# Potential-fitted atomic charges with constraints and restraints

## Premises and conventions

A molecule carries $n$ point charges at fixed sites $i$. The electrostatic potential $\varphi_k$ is given at $M$ points $k$, at distances $r_{ik}>0$ from the sites. Charges $q_i$ are in units of the elementary charge $e$, and the potential is scaled to

$$V_k=\frac{4\pi\varepsilon_0\,\varphi_k}{e},$$

which has the unit of an inverse length. By Coulomb's law and superposition, the charges produce the scaled potential $\sum_i q_i/r_{ik}$ in vacuum. Define the $M\times n$ matrix $D$ by $D_{ki}=1/r_{ik}$. The misfit is

$$f(q)=\sum_k\Big(V_k-\sum_i\frac{q_i}{r_{ik}}\Big)^2=|V-Dq|^2 .$$

The charges must obey $m<n$ linear constraints $Cq=d$, such as a fixed total charge or equal charges on equivalent atoms. Two conditions are assumed:

1. The rows of $C$ are linearly independent.
2. No nonzero vector $z$ satisfies both $Cz=0$ and $Dz=0$. In words, every allowed change of the charges alters the potential at some fit point.

## Step 1: the misfit as a quadratic form

Expanding the square gives

$$f(q)=q^TAq-2b^Tq+V^TV,$$

$$A_{ij}=\sum_k\frac{1}{r_{ik}r_{jk}},\qquad b_i=\sum_k\frac{V_k}{r_{ik}},$$

that is, $A=D^TD$ and $b=D^TV$. The matrix $A$ is symmetric, and $z^TAz=|Dz|^2\ge 0$.

## Step 2: the constrained minimum

Let $q$ satisfy the constraints. Every other allowed vector is $q+z$ with $Cz=0$, and

$$f(q+z)-f(q)=2z^T(Aq-b)+|Dz|^2. \tag{1}$$

If $q$ is a minimum, the term linear in $z$ must vanish for every $z$ with $Cz=0$, because for a small $z$ of suitable sign it would otherwise outweigh the quadratic term. Hence $Aq-b$ is orthogonal to the null space of $C$. The orthogonal complement of that null space is the range of $C^T$, so a vector $\lambda$ exists with $Aq-b=-C^T\lambda$. Together with the constraints this is the bordered system

$$\begin{pmatrix}A&C^T\\ C&0\end{pmatrix}\begin{pmatrix}q\\ \lambda\end{pmatrix}=\begin{pmatrix}b\\ d\end{pmatrix}. \tag{2}$$

Conversely, let $q$ solve (2). The linear term in (1) is then $-2(Cz)^T\lambda=0$, and $f(q+z)-f(q)=|Dz|^2$. By condition 2 this is positive for $z\ne0$, so $q$ is the unique global minimum.

The bordered matrix is invertible. To see this, set the right side of (2) to zero and call the solution $(z,\mu)$. Multiplying $Az+C^T\mu=0$ by $z^T$ and using $Cz=0$ gives $|Dz|^2=0$, hence $z=0$ by condition 2. Then $C^T\mu=0$, and condition 1 gives $\mu=0$.

The convention for $\lambda$ corresponds to the Lagrangian $f+2\lambda^T(Cq-d)$. The multipliers measure the cost of the constraints. A change $\delta d$ shifts the solution by $\delta q$ with $C\,\delta q=\delta d$, so to first order

$$\delta f_{\min}=2(Aq-b)^T\delta q=-2\lambda^TC\,\delta q=-2\lambda^T\delta d .$$

## Step 3: harmonic restraint

A constraint is met exactly, whereas a restraint adds a penalty. Take target charges $p_i$ and a strength $a>0$ with the unit of an inverse length squared, and minimise

$$f(q)+a\sum_i(q_i-p_i)^2 .$$

Half the gradient is $Aq-b+a(q-p)$. The argument of Step 2 therefore applies with

$$A\to A+a\,\mathbf 1,\qquad b\to b+a\,p .$$

For targets $p_i=0$ the sole change is the constant $a$ on the diagonal.

## Step 4: hyperbolic restraint

Let $S$ be the set of restrained sites, and let $a>0$ and $s>0$. Minimise

$$F(q)=f(q)+a\sum_{i\in S}\Big(\sqrt{q_i^2+s^2}-s\Big)$$

under $Cq=d$. Half the derivative of one penalty term is

$$\frac12\,\frac{\partial}{\partial q_i}\,a\sqrt{q_i^2+s^2}=\frac{a}{2\sqrt{q_i^2+s^2}}\;q_i .$$

Define the diagonal matrix $H(q)$ with

$$H_{ii}(q)=\frac{a}{2\sqrt{q_i^2+s^2}}\quad(i\in S),\qquad H_{ii}=0\quad(i\notin S).$$

The stationarity condition is then

$$\big(A+H(q)\big)q+C^T\lambda=b,\qquad Cq=d. \tag{3}$$

The pull $H_{ii}|q_i|$ stays below $a/2$ for any charge, whereas the harmonic pull towards zero, $a|q_i|$, grows without bound.

Because $H$ depends on $q$, (3) is solved by iteration. From an allowed $q^{(t)}$, compute $H_t=H(q^{(t)})$ and solve the linear system

$$\begin{pmatrix}A+H_t&C^T\\ C&0\end{pmatrix}\begin{pmatrix}q^{(t+1)}\\ \lambda^{(t+1)}\end{pmatrix}=\begin{pmatrix}b\\ d\end{pmatrix}. \tag{4}$$

## Step 5: why the iteration converges

For one restrained site write $h=\sqrt{q^2+s^2}$, and let $h_t$ be its value at the current iterate $q_t$. Since $h^2-h_t^2=q^2-q_t^2$,

$$h_t+\frac{q^2-q_t^2}{2h_t}-h=\frac{(h-h_t)^2}{2h_t}\ge0. \tag{5}$$

Replacing each $h$ in $F$ by the first two terms of (5) gives a quadratic function $G_t(q)$ with $G_t\ge F$ and $G_t(q^{(t)})=F(q^{(t)})$. Its quadratic part has the matrix $A+H_t$ and its linear part is $-2b^Tq$, so (4) yields its constrained minimum.

Let $\delta=q^{(t+1)}-q^{(t)}$, and let $\sigma$ be the smallest value of $|Dz|^2$ over unit vectors $z$ with $Cz=0$. Condition 2 makes $\sigma>0$. Then

$$F(q^{(t+1)})\le G_t(q^{(t+1)})=F(q^{(t)})-\delta^T(A+H_t)\delta\le F(q^{(t)})-\sigma|\delta|^2 .$$

Three consequences complete the proof:

- $F$ never increases and is bounded below by zero, so the steps $\delta$ tend to zero.
- Since $F\ge f$, and $f$ grows at least as $\sigma|z|^2$ away from its constrained minimum, the iterates stay bounded. They therefore have limit points, and since $\delta\to0$, each limit point satisfies (3).
- The penalty has the second derivative $as^2/(q_i^2+s^2)^{3/2}>0$ at each restrained site, and $f$ is strictly convex on the allowed set. So $F$ has one stationary point there, its minimum.

A bounded sequence with a single limit point converges to it. The iteration thus converges to the restrained charges from any allowed start.

## Numerical illustration: a model ammonium ion

**Geometry.** Nitrogen sits at the origin. Four hydrogens lie at an assumed bond length of 1.0 Å along $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$.

**Fit points.** $M=$ 40 points lie on a sphere of radius 3.0 Å. With $k=0,\dots,M-1$, point $k$ has the height $\zeta_k=1-(2k+1)/M$ in units of the radius and the azimuth $k\gamma$, where $\gamma=$ 2.4 rad.

**Potential.** The input potential comes from a model source: four assumed charges of 0.5 $e$ on the bond directions at an assumed distance of 0.9 Å from nitrogen, and a charge at the origin that brings the total to $+1$. The results below belong to this model.

**Constraints.** With the order N, H₁, H₂, H₃, H₄,

$$C=\begin{pmatrix}1&1&1&1&1\\0&1&-1&0&0\\0&1&0&-1&0\\0&1&0&0&-1\end{pmatrix},\qquad d=\begin{pmatrix}1\\0\\0\\0\end{pmatrix}.$$

The rows are independent: the first column forces the coefficient of row 1 in a vanishing combination to be zero, and the last three columns then do the same for the other rows.

**Restraint.** A hyperbolic restraint acts on nitrogen alone, with assumed $a=$ 10⁻⁴ Å⁻² and assumed $s=$ 0.1.

The constraints leave one free number, $x=q_{\mathrm H}$, with $q_{\mathrm N}=1-4x$. Define

$$g_k=\sum_{j=1}^{4}\frac1{r_{\mathrm H_jk}}-\frac4{r_{\mathrm Nk}},\qquad w_k=V_k-\frac1{r_{\mathrm Nk}} .$$

The misfit becomes $\sum_k(w_k-xg_k)^2$. Here $\sum_kg_k^2=$ 0.00807 Å⁻² is positive, so condition 2 holds. Without the restraint, the minimum is at

$$x=\frac{\sum_kg_kw_k}{\sum_kg_k^2},$$

which gives $q_{\mathrm H}=$ 0.363. With the restraint, half the derivative of $F$ must vanish:

$$x\sum_kg_k^2-\sum_kg_kw_k-\frac{2a(1-4x)}{\sqrt{(1-4x)^2+s^2}}=0. \tag{6}$$

Solving the full system (2) for step 0, and then (4) repeatedly, gives:

| Step | $q_{\mathrm N}$ | $q_{\mathrm H}$ |
|---|---|---|
| 0 (no restraint) | -0.4531 | 0.3633 |
| 1 | -0.3733 | 0.3433 |
| 2 | -0.3606 | 0.3401 |
| 10 | -0.3576 | 0.3394 |

A direct root search on (6) gives $q_{\mathrm H}=$ 0.3394, in agreement with step 10. The restraint reduces the magnitude of the nitrogen charge, while the total stays at $+1$. In return, the root-mean-square deviation from the input potential rises from 1.42 mV to 5.08 mV.

How strong must the restraint be to bring the nitrogen charge to a chosen value? The plot shows the strength $a$ that (6) requires for each $q_{\mathrm N}=1-4x$ at three values of $s$, with the geometry, fit points and input potential held fixed; the horizontal line marks $a=$ 10⁻⁴ Å⁻², used in the table. A nitrogen charge closer to zero needs a stronger restraint, and a larger $s$ raises the required strength, most markedly at small $|q_{\mathrm N}|$.

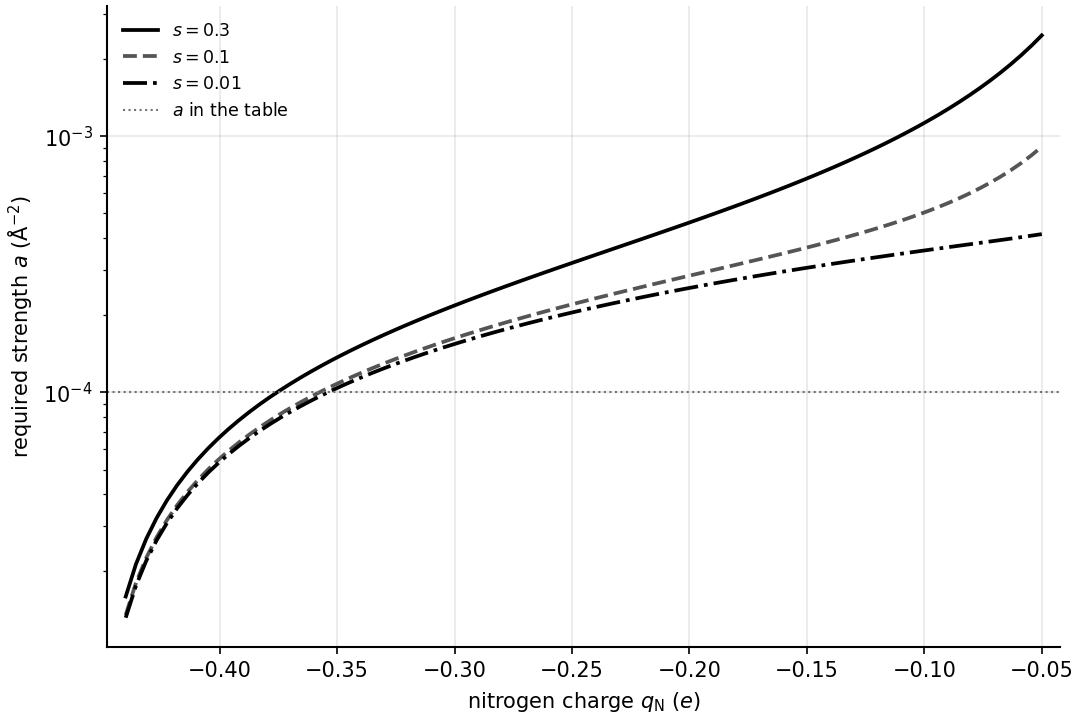

